# Taper near the passivation threshold: Celsius in the Arrhenius exponent

## The model

**Lecturer:** A trench is etched into a silicon wafer in an SF$_6$–O$_2$–SiF$_4$ plasma. The centre of the wafer is 3 K colder than the edge. How much does the sidewall taper differ between the two places? We need a model first, and these are its premises.

- Vertical ions deepen the uncovered floor at a constant speed $V$. They remove nothing from the film on the sidewalls.
- The plasma supplies inhibitor to the sidewall at a constant rate $D_0$, counted as film thickness per time and equal at all depths.
- Inhibitor desorbs by a zero-order process: while a film is present, it loses thickness at the rate $R(T)=R_0\,e^{-E/kT}$, whatever its thickness. Here $E>0$, $k$ is Boltzmann's constant and $T$ is the absolute temperature.
- The film shields the silicon directly below it from the ions. Bare sidewall silicon does not etch.
- $D_0$, $V$, $R_0$ and $E$ are the same at the centre and at the edge, and do not depend on $T$.

The threshold temperature $T_c$ is defined by $R(T_c)=D_0$. The taper angle $\alpha$ is measured from the vertical, and it is positive when the opening in the silicon narrows downwards.

**Student:** I don't see why the silicon should slope at all. A growing film could leave a straight wall behind it.

**Lecturer:** Let the film gain thickness at the net rate $G=D_0-R(T)>0$, starting at the mask edge at time $t=0$. Measure $x$ inwards from the mask edge and $z$ downwards. The floor reaches depth $z$ at time $z/V$. By then the film face has moved to $x=Gz/V$, and the silicon outside that point is shielded. So the silicon boundary is the line $x=Gz/V$, and

$$\tan\alpha=\frac{G}{V}.$$

**Student:** And the film face? If it leaned over, thickness and horizontal distance would no longer agree.

**Lecturer:** At depth $z$ the film starts at $x=Gz/V$ and grows for the time $t-z/V$. Its face is then at

$$\frac{Gz}{V}+G\left(t-\frac{z}{V}\right)=Gt,$$

which does not contain $z$. The face is vertical, so the thickness is a horizontal distance and the tangent stands as written.

**Student:** Then I need numbers.

**Lecturer:** Take a model process with these assumed parameters: $D_0$ = 1 nm/s, $V$ = 50 nm/s, $E$ = 0.3 eV, and a threshold at −100 °C. The edge of the wafer sits at the threshold, and the centre is at −103 °C. The trench is 20000 nm deep under a mask opening of 2000 nm.

## A wrong attempt

**Lecturer:** The attempt you have brought is wrong, and so is its answer. Put it on the board with that label, and we will find the line.

> **WRONG ATTEMPT**
>
> Let $\theta$ be the temperature in degrees Celsius, with $\theta_c$ at the threshold. The net growth rate gives
>
> $$\tan\alpha=\frac{D_0}{V}\left(1-\frac{R}{D_0}\right).\tag{W1}$$
>
> A degree Celsius is as wide as a kelvin, so $k$ keeps its value, and
>
> $$\frac{R}{D_0}=\exp\left[\frac{E}{k}\left(\frac{1}{\theta_c}-\frac{1}{\theta}\right)\right].\tag{W2}$$
>
> Differentiating at the threshold, where $\alpha=0$, gives
>
> $$\frac{d\alpha}{d\theta}=-\frac{D_0E}{Vk\,\theta_c^2}.\tag{W3}$$
>
> The threshold slope is −0.399 degrees of taper per kelvin. From W1 and W2, the taper at the centre is 0.730 degrees, against zero at the edge.

**Student:** Before you take it apart: it passes my checks. The taper vanishes at the threshold, and it grows as the wafer gets colder.

**Lecturer:** Both are true of your formula. Write the bracket in W2 over a common denominator:

$$\frac{1}{\theta_c}-\frac{1}{\theta}=\frac{\theta-\theta_c}{\theta\,\theta_c}.$$

The numerator vanishes at the threshold whatever the denominator is. Both of your temperatures lie below zero Celsius, so the product $\theta\theta_c$ is positive and the sign comes out right as well. Your two checks test the zero and the sign. They leave the size untested.

## The symptom

**Student:** Then which check tests the size?

**Lecturer:** Go back from the ratio to one rate. Your W2 is a quotient of two factors of the form $e^{-E/k\theta}$. Evaluate that factor at your threshold.

**Student:** $\theta_c$ is negative, so the exponent is positive. I get 1.32 × 10¹⁵.

**Lecturer:** And what may a factor $e^{-E/kT}$ be, with $E>0$ and $T>0$?

**Student:** Between zero and one. So my film desorbs faster than its own prefactor $R_0$ allows. But $R_0$ cancels in W2. Why should I care about a number that drops out?

**Lecturer:** The prefactor drops out, but the two exponentials stay, and each of them is impossible. Their quotient looks harmless because the two exponents nearly cancel. There is a second symptom in W3 itself. Let the threshold approach zero Celsius.

**Student:** $\theta_c^2$ goes to zero and the slope diverges.

**Lecturer:** Nothing in the premises singles out that temperature. $D_0$, $V$ and $E$ are finite there, and $R(T)$ is a smooth function of the absolute temperature. A divergence at zero Celsius, which the premises do not single out, shows that the choice of scale has entered your formula.

## The faulty line

**Student:** I still want to defend W2. The exponent holds a difference between two temperatures, and a difference is the same in kelvins and in degrees Celsius. That is why 3 K needs no conversion.

**Lecturer:** A difference of temperatures needs none. What stands in W2 is a difference of *reciprocals*. With $T=\theta+T_0$ and $T_0$ = 273.15 K,

$$\frac{1}{T_c}-\frac{1}{T}=\frac{T-T_c}{T\,T_c}=\frac{\theta-\theta_c}{(\theta+T_0)(\theta_c+T_0)}.$$

The offset $T_0$ cancels in the numerator and survives twice in the denominator.

**Student:** So the numerator of my bracket was right and the denominator was wrong.

**Lecturer:** Yes. W1 is sound: it is $G/V$ with $D_0$ taken out. **W2 is the faulty line**, because it puts $\theta$ where the Arrhenius law has $T$. W3 is differentiated correctly from W2 and inherits the fault.

## The mended derivation

**Student:** Let me redo it with absolute temperatures. The definition of the threshold gives $R_0=D_0\,e^{E/kT_c}$. Then

$$\frac{R(T)}{D_0}=\exp\left[\frac{E}{k}\left(\frac{1}{T_c}-\frac{1}{T}\right)\right].\tag{M1}$$

Below the threshold $1/T>1/T_c$, so the exponent is negative, $R<D_0$, and a film grows. With $\tan\alpha=G/V$,

$$\tan\alpha=\frac{D_0}{V}\left\{1-\exp\left[\frac{E}{k}\left(\frac{1}{T_c}-\frac{1}{T}\right)\right]\right\},\qquad T\le T_c.\tag{M2}$$

**Lecturer:** What happens above $T_c$? Your formula would turn negative there.

**Student:** A negative taper would need a film of negative thickness. Above $T_c$ the film could lose more than it is supplied with, so none builds up. Bare sidewall silicon does not etch in this model, so $\alpha=0$.

**Lecturer:** Then the curve has a corner at $T_c$, and the slope we want is the one from the cold side. Differentiate M2.

**Student:** The left side gives $(1+\tan^2\alpha)\,d\alpha/dT$. On the right, the derivative of $-1/T$ is $+1/T^2$, so

$$(1+\tan^2\alpha)\frac{d\alpha}{dT}=-\frac{D_0}{V}\,\frac{E}{kT^2}\exp\left[\frac{E}{k}\left(\frac{1}{T_c}-\frac{1}{T}\right)\right].\tag{M3}$$

As $T$ rises to $T_c$, the tangent goes to zero and the exponential to one:

$$\boxed{\left.\frac{d\alpha}{dT}\right|_{T\to T_c^-}=-\frac{D_0E}{V\,kT_c^2}}\tag{M4}$$

**Lecturer:** In which unit is the angle?

**Student:** Radians, because I differentiated the tangent as a function of an angle in radians. For the model, $T_c$ is 173.15 K, and M4 becomes −0.133 degrees per kelvin after conversion.

**Lecturer:** Now apply your own symptom to it.

**Student:** The factor $e^{-E/kT_c}$ is 1.85 × 10⁻⁹, which lies between zero and one. And a threshold at zero Celsius gives the finite slope $-D_0E/(VkT_0^2)$.

## The size of the error

**Lecturer:** Put the centre of the wafer into M2. Its absolute temperature is 170.15 K.

**Student:** Here are both versions side by side. The floor width is the mask opening minus twice the depth times $\tan\alpha$.

| Quantity | Wrong (Celsius) | Mended (kelvin) |
|---|---|---|
| Threshold slope, degrees per kelvin | −0.399 | −0.133 |
| Taper at the edge, degrees | 0 | 0 |
| Taper at the centre, degrees | 0.730 | 0.342 |
| Floor width at the centre, nm | 1490 | 1760 |

**Lecturer:** So the slip overstates the centre-to-edge taper difference by 0.388 degrees, which is a factor of 2.13. It makes the floor at the centre 271 nm too narrow.

**Student:** That factor bothers me. Dividing W3 by M4 gives

$$\frac{\text{wrong slope}}{\text{mended slope}}=\left(\frac{T_c}{\theta_c}\right)^2,$$

which is 3.00. Why is the taper itself off by less?

**Lecturer:** For two reasons. Let $u=(E/k)(1/T-1/T_c)$, so that $\tan\alpha=(D_0/V)(1-e^{-u})$. Then

$$\frac{1-e^{-u}}{u}=\int_0^1 e^{-us}\,ds,$$

and the integral falls as $u$ rises. Your slip raises $u$ from 0.354 to 1.01, by a factor of 2.86, which is already smaller than the ratio of the slopes. The tangent rises by a still smaller factor.

**Student:** Could I skip M2 and multiply the correct threshold slope by 3 K?

**Lecturer:** That gives 0.399 degrees, above the 0.342 degrees of M2. Carry the expansion one order further. With $\Delta=T_c-T$,

$$\alpha=\frac{D_0E}{VkT_c^2}\,\Delta\left[1-\frac{\Delta}{2}\left(\frac{E}{kT_c^2}-\frac{2}{T_c}\right)+\dots\right].\tag{M5}$$

The inner bracket is positive when $E>2kT_c$, which holds for our parameters, so the second-order term lowers the estimate. M5 without the dots gives 0.337 degrees, closer to M2 than the straight line is.

How does the taper grow as the wafer gets colder than the threshold? The plot shows M2, the straight line with the slope M4 and your Celsius version, all with $D_0$ = 1 nm/s, $V$ = 50 nm/s, $E$ = 0.3 eV and the threshold at −100 °C. The straight line leaves the threshold together with M2 and then runs above it, whereas the Celsius curve is too steep from the start.

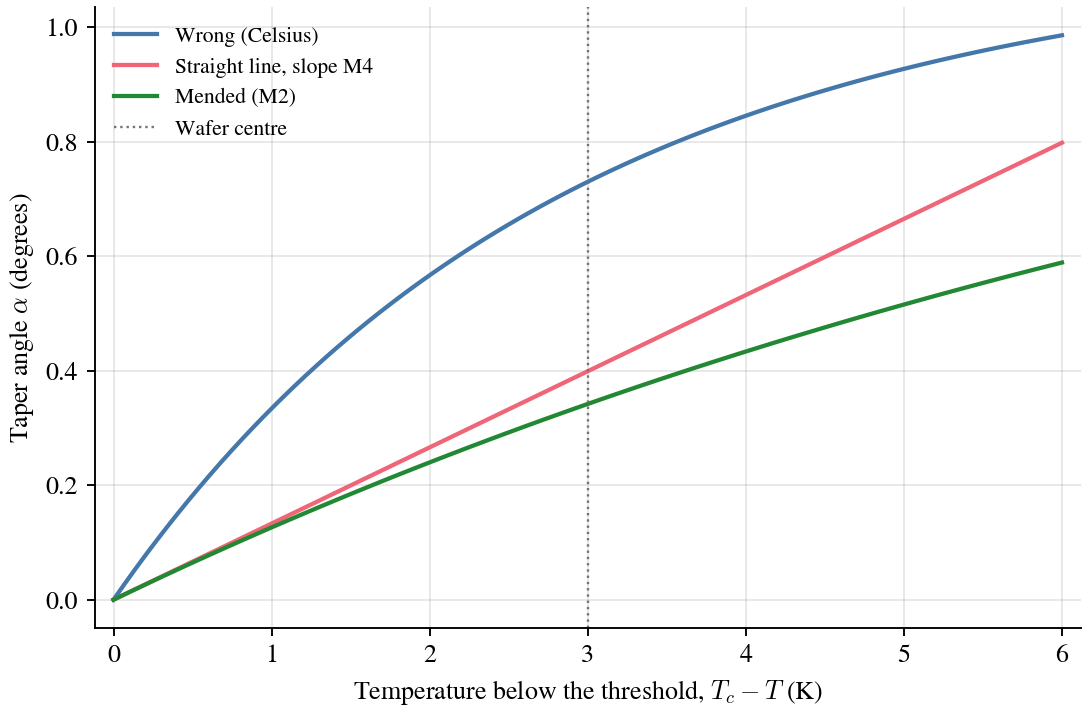

**Student:** Last objection. Suppose I never look up $E$. I fit it to a measured threshold slope, with Celsius in the formula throughout. Then the slip corrects itself.

**Lecturer:** For the slope at that one threshold, yes. Equating W3, with a fitted energy $E'$, to M4 gives

$$E'=E\left(\frac{\theta_c}{T_c}\right)^2,$$

which is 0.100 eV in place of 0.3 eV. Now double the inhibitor supply. Where does the threshold go?

**Student:** The balance becomes $R(T_c')=2D_0$, so with M1

$$\frac{1}{T_c'}=\frac{1}{T_c}-\frac{k\ln 2}{E}.$$

That is 179.33 K, or −93.8 °C.

**Lecturer:** Fit $E'$ again at the new threshold.

**Student:** The same formula gives 0.0821 eV. My energy has changed although the desorption process has not.

**Lecturer:** So $E'$ is a property of the fit point, and it cannot carry a prediction from one supply to another. $E$ can, under the premises we wrote down.

**Student:** And what does the slip cost if I use it to specify the wafer chuck? Say the taper may differ by 0.2 degrees between centre and edge, with the edge at the original threshold.

**Lecturer:** Solve M2 for the temperature:

$$\frac{1}{T}=\frac{1}{T_c}-\frac{k}{E}\ln\left(1-\frac{V\tan\alpha}{D_0}\right).$$

The logarithm is negative, so $T$ lies below $T_c$, as it must. The permitted temperature difference is 1.64 K.

**Student:** With Celsius in the same formula I get 0.554 K. I would have demanded a tighter chuck than the model needs.

**Lecturer:** By a factor of 2.95. Both specifications rule out the 3 K of this wafer, but they set different targets for the repair. Temperature differences may stay in degrees Celsius; the temperature in the Arrhenius exponent has to be absolute.